\section*{Gumbel front and recombination probability from its slope}

Oxygen atoms enter a narrow channel whose walls were saturated with trimethylaluminium. An atom lost at the wall either converts part of the methyl-terminated surface to oxide or recombines. This guide derives the conversion profile when recombination dominates, and shows how its slope at half coverage gives the recombination probability. At each stop marked \textbf{Predict}, write down your answer before reading on.

\subsection*{1. Premises and conventions}

The channel is the gap of height \(H\) between two wide parallel plates. The coordinate \(x\) measures depth from the entrance at \(x=0\), and the channel extends to \(x\to\infty\). The coverage \(\theta(x,t)\) is the fraction of surface sites converted by oxygen atoms, so the oxygen step starts with \(\theta=0\) everywhere. The premises are these.

\begin{enumerate}
\item Oxygen atoms collide with the walls and not with one another. Their velocities are Maxwellian, with the same mean speed \(\bar v\) everywhere. With number density \(n(x,t)\), the flux onto a wall is \(\Phi=n\bar v/4\).
\item Transport along the channel is diffusive, with the Knudsen coefficient \(D=\bar v d_h/3\). Here \(d_h\) is the hydraulic diameter, defined as four times the cross-sectional area divided by the perimeter. Using this coefficient for a gap between plates is part of the model.
\item An atom striking the wall is lost by recombination with probability \(r\), which is the same on converted and unconverted sites. The probability counts atoms removed from the gas per atom incident. The molecules formed do not convert sites.
\item An atom striking the wall is consumed by the growth reaction with probability \(s(1-\theta)\). The areal density \(N\) is the number of atoms consumed per unit wall area when \(\theta\) goes from 0 to 1, so the stoichiometry of the reaction is contained in \(N\).
\item Oxygen atoms are the sole species that converts sites, and the gap height stays constant during the step. The channel contains no oxygen atoms before the dose and none after it has ended and the remaining atoms have been lost.
\end{enumerate}

\subsection*{2. The balance of atoms}

For plates of width \(W\), the cross-sectional area is \(HW\) and the perimeter is \(2(H+W)\). Hence
\begin{equation}
d_h=\frac{4HW}{2(H+W)}\;\longrightarrow\;2H
\quad (W/H\to\infty),
\qquad D=\frac{2H\bar v}{3}.
\label{eq:D}
\end{equation}

\textbf{Predict.} A slice of length \(dx\) has volume \(HW\,dx\). How much wall does it touch, and what loss rate per unit volume follows?

The slice touches both plates, an area \(2W\,dx\). The wall area per unit volume is therefore \(2/H\). Each unit of wall area removes \(\Phi\,[r+s(1-\theta)]\) atoms per unit time. Setting the change in density equal to diffusive supply minus wall loss gives
\begin{equation}
\frac{\partial n}{\partial t}
=D\frac{\partial^2 n}{\partial x^2}
-\frac{2}{H}\,\frac{n\bar v}{4}\,\bigl[r+s(1-\theta)\bigr].
\label{eq:balance}
\end{equation}
The converted fraction obeys
\begin{equation}
\frac{\partial\theta}{\partial t}=\frac{s\Phi}{N}(1-\theta).
\label{eq:growth}
\end{equation}

\subsection*{3. Removing time from the problem}

The two equations are coupled, because the loss of atoms depends on \(\theta\). Their time integrals are simpler. Define the scaled exposure received at depth \(x\) over the whole oxygen step,
\begin{equation}
u(x)=\frac{s}{N}\int \Phi(x,t)\,dt,
\qquad A=u(0).
\label{eq:u}
\end{equation}
The number \(A\) is proportional to the dose at the entrance and to \(s\).

\textbf{Predict.} What is the final coverage in terms of \(u\)?

Dividing \eqref{eq:growth} by \(1-\theta\) and integrating from \(\theta=0\) gives \(-\ln(1-\theta)=u\), so
\begin{equation}
\theta(x)=1-e^{-u(x)}.
\label{eq:theta}
\end{equation}
From here on, \(\theta(x)\) means this final profile.

Now multiply \eqref{eq:balance} by \(s\bar v/(4N)\) and integrate over time. The left side becomes proportional to the final density minus the initial density, and both are zero. The diffusion term becomes \(D\,u''\), where primes denote derivatives with respect to \(x\). The recombination term becomes \(-(\bar v/2H)\,r\,u\).

\textbf{Predict.} The growth term contains the product of \(\Phi\) and \(1-\theta\). What does its time integral become?

By \eqref{eq:growth}, the product \((s\Phi/N)(1-\theta)\) is the rate \(\partial\theta/\partial t\). Its time integral is the final coverage. The growth term thus becomes \(-(\bar v/2H)\,s\,(1-e^{-u})\). Dividing by \(D=2H\bar v/3\) leaves
\begin{equation}
u''=\frac{3}{4H^2}\left[r\,u+s\left(1-e^{-u}\right)\right].
\label{eq:ode}
\end{equation}
The mean speed has cancelled. The way in which the dose was spread over time has also disappeared, and the entrance value \(A\) is what remains of it.

\subsection*{4. A first integral for the slope}

Equation \eqref{eq:ode} has no explicit \(x\), which suggests multiplying it by \(2u'\). The left side is then \((u'^2)'\), and the right side is also a total derivative:
\begin{equation}
\left(u'^2\right)'=\frac{3}{4H^2}
\left[r\,u^2+2s\left(u-1+e^{-u}\right)\right]'.
\end{equation}

\textbf{Predict.} Which constant of integration belongs to a channel that extends to infinite depth?

Exposure vanishes at infinite depth, \(u\to0\). Where \(u>0\), equation \eqref{eq:ode} gives \(u''>0\), so \(u'\) increases with depth. Since \(u\) tends to a constant, \(u'\) can approach no limit other than zero. Both bracketed terms vanish with \(u\), so the constant is zero. Because \(u'\) rises towards zero, it is negative at finite depth. Therefore
\begin{equation}
u'=-\sqrt{\frac{3}{4H^2}
\left[r\,u^2+2s\left(u-1+e^{-u}\right)\right]}.
\label{eq:first}
\end{equation}

\subsection*{5. The limit in which recombination dominates}

Recombination dominates when \(s/r\to0\). The entrance exposure \(A\) is held fixed in this limit, so that the front remains inside the channel. Introduce the length
\begin{equation}
\lambda=\frac{2H}{\sqrt{3r}}.
\label{eq:lambda}
\end{equation}

To see what happens to the growth term, bound it. For \(q\ge0\), \(0\le1-e^{-q}\le q\). Integrating from \(q=0\) to \(q=u\) gives
\begin{equation}
0\le u-1+e^{-u}\le\frac{u^2}{2}.
\end{equation}
The square bracket in \eqref{eq:first} therefore lies between \(ru^2\) and \((r+s)u^2\). Taking the square root and dividing by \(u\),
\begin{equation}
\frac{1}{\lambda}\le-\frac{u'}{u}\le
\frac{1}{\lambda}\sqrt{1+\frac{s}{r}} .
\end{equation}
Integration from the entrance to \(x\) yields
\begin{equation}
A\exp\!\left(-\frac{x}{\lambda}\sqrt{1+\frac{s}{r}}\right)
\le u(x)\le A\exp\!\left(-\frac{x}{\lambda}\right).
\label{eq:bounds}
\end{equation}

\textbf{Predict.} What profile remains when \(s/r\to0\)?

The two bounds merge, so \(u=Ae^{-x/\lambda}\). Substitution in \eqref{eq:theta} gives the coverage profile
\begin{equation}
\boxed{\;\theta(x)=1-\exp\!\left[-A\,e^{-x/\lambda}\right],
\qquad \lambda=\frac{2H}{\sqrt{3r}}\;}
\label{eq:gumbel}
\end{equation}

The name of the front follows from rewriting \(A=e^{x_0/\lambda}\), with \(x_0=\lambda\ln A\):
\begin{equation}
1-\theta(x)=\exp\!\left[-e^{-(x-x_0)/\lambda}\right].
\end{equation}
This is the cumulative Gumbel distribution with location \(x_0\) and scale \(\lambda\), restricted to \(x\ge0\). The unconverted fraction follows it, and \(\theta\) is its complement.

\textbf{Predict.} The dose is doubled at fixed \(s\), \(N\), \(r\) and \(H\). Does the front stretch, or does it move?

Doubling the dose replaces \(A\) by \(2A\). The location \(x_0\) increases by \(\lambda\ln2\), while the scale \(\lambda\) stays the same. The front moves deeper without changing its shape. A change in \(s\) likewise acts through \(A\) alone in this limit.

\subsection*{6. The slope at half coverage}

Half coverage means \(e^{-u}=1/2\), or \(u=\ln2\). Its depth is
\begin{equation}
x_{1/2}=\lambda\ln\frac{A}{\ln2},
\label{eq:half}
\end{equation}
which lies inside the channel if \(A>\ln2\).

Differentiating \eqref{eq:gumbel} gives
\begin{equation}
\frac{d\theta}{dx}=e^{-u}u'=-\frac{u\,e^{-u}}{\lambda},
\qquad u=Ae^{-x/\lambda}.
\label{eq:slope}
\end{equation}

\textbf{Predict.} Insert half coverage. Does \(A\) survive?

With \(u=\ln2\) and \(e^{-u}=1/2\),
\begin{equation}
\left.\frac{d\theta}{dx}\right|_{1/2}
=-\frac{\ln2}{2\lambda}
=-\frac{\ln2}{4H}\sqrt{3r}.
\label{eq:halfslope}
\end{equation}
The entrance exposure has disappeared. Squaring and solving for \(r\) gives the final formula,
\begin{equation}
\boxed{\;r=\frac{16}{3(\ln2)^2}
\left[H\frac{d\theta}{dx}\right]^2_{1/2}
=11.1
\left[H\frac{d\theta}{dx}\right]^2_{1/2}\;}
\label{eq:result}
\end{equation}
The square removes the negative sign of the slope. In the limit \(s/r\to0\), the result depends neither on the dose nor on the growth-reaction probability.

\textbf{Predict.} Is the front steepest at half coverage?

By \eqref{eq:slope}, the magnitude of the slope is proportional to \(ue^{-u}\). The derivative \((1-u)e^{-u}\) is zero at \(u=1\), positive below it and negative above it. For \(A>1\), the steepest point thus lies at \(x_0\), where \(\theta=1-1/e\) and the slope has magnitude \(1/(e\lambda)\). Putting this steepest slope into \eqref{eq:result} would multiply the inferred \(r\) by
\begin{equation}
\left(\frac{2}{e\ln2}\right)^2=1.13.
\end{equation}
The slope must therefore be read at \(\theta=1/2\).

\subsection*{7. What a finite growth probability does}

The first integral also gives the half-coverage slope when \(s/r\) is finite.

\textbf{Predict.} Put \(u=\ln2\) into \eqref{eq:first} and use \(\theta'=e^{-u}u'\). Which combination of \(r\) and \(s\) does the slope measure?

At half coverage, \(u-1+e^{-u}=\ln2-1/2\). Since \(\theta'=u'/2\) there,
\begin{equation}
\left[H\frac{d\theta}{dx}\right]^2_{1/2}
=\frac{3}{16}\left[r(\ln2)^2+(2\ln2-1)s\right].
\end{equation}
Multiplication by \(16/[3(\ln2)^2]\) gives
\begin{equation}
\frac{16}{3(\ln2)^2}\left[H\frac{d\theta}{dx}\right]^2_{1/2}
=r+\kappa s,
\qquad
\kappa=\frac{2\ln2-1}{(\ln2)^2}=0.804.
\label{eq:corrected}
\end{equation}
The right side does not contain \(A\). Within the premises of Section 1, the half-coverage slope is therefore independent of dose at any ratio \(s/r\), provided \(A>\ln2\). Independence of \(s\) requires the further condition \(\kappa s\ll r\). An unchanged slope after a change of dose thus does not prove that recombination dominates.

\subsection*{8. Numerical illustration: an oxygen-atom step for Al\(_2\)O\(_3\)}

Consider a model channel whose walls have been saturated with trimethylaluminium and are then exposed to oxygen atoms. The gap is \(H=\) 500 nm. An invented profile reading places half coverage at a depth of 50 \(\mu\)m, with a slope of magnitude 0.030 per \(\mu\)m. The growth-reaction probability is assumed to be \(s=\) 0.0001.

\textbf{Predict.} Which of these data are needed for \(r\) in the recombination-dominated limit?

The gap and the slope suffice. Their product is
\begin{equation}
H\left|\frac{d\theta}{dx}\right|_{1/2}=0.015.
\end{equation}
Equation \eqref{eq:result} then gives
\begin{equation}
r=0.00250.
\end{equation}
The corresponding decay length from \eqref{eq:lambda} is \(\lambda=\) 11.6 \(\mu\)m.

The depth of half coverage supplies the remaining parameter of the profile. Inverting \eqref{eq:half},
\begin{equation}
A=\ln2\;e^{x_{1/2}/\lambda}=52.5.
\end{equation}
Doubling the dose would move this front deeper by \(\lambda\ln2=\) 8.01 \(\mu\)m and leave its half-coverage slope unchanged.

Depth \(x\) is varied in the plot of the recombination-dominated profile \eqref{eq:gumbel}, drawn for \(A=\) 52.5 and for twice that value, with \(H=\) 500 nm and \(r=\) 0.00250 held fixed. The front for the doubled dose lies deeper, and the two curves cross half coverage with the same slope.

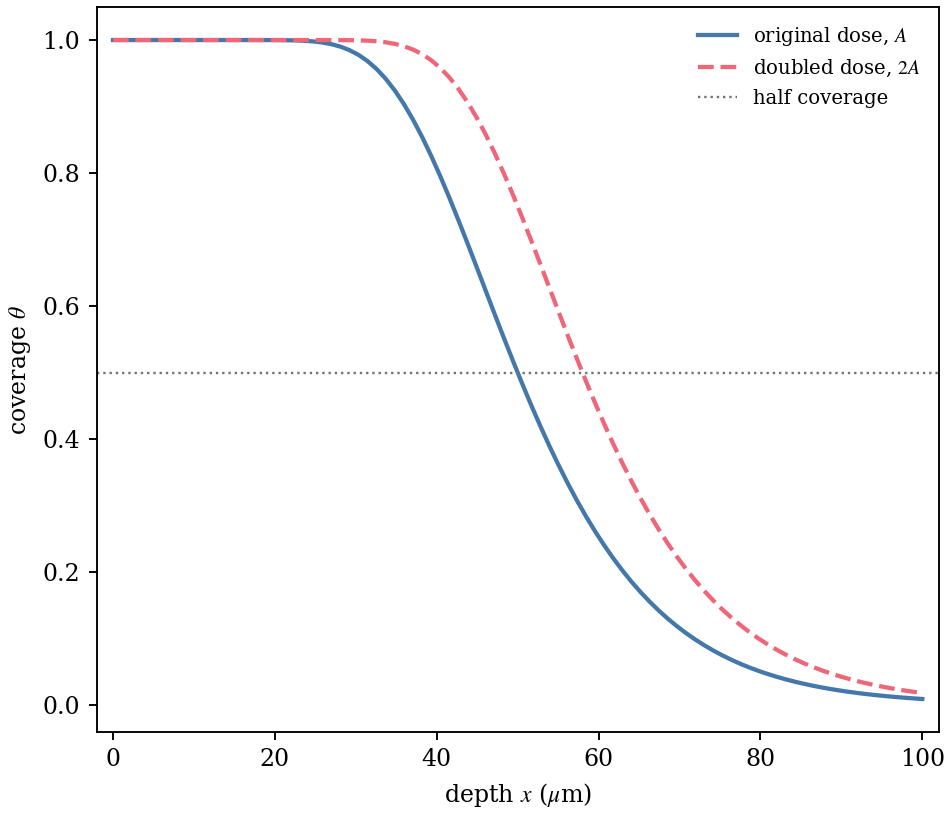

Finally, test the limiting premise with the assumed \(s\). Equation \eqref{eq:corrected} assigns \(\kappa s\) of the inferred value to the growth reaction, a share of 3.2 percent. Subtracting it gives \(r=\) 0.00242, for which \(s/r=\) 0.041. For this model channel, the recombination probability is thus 0.00250 in the recombination-dominated limit and 0.00242 with the assumed growth reaction included.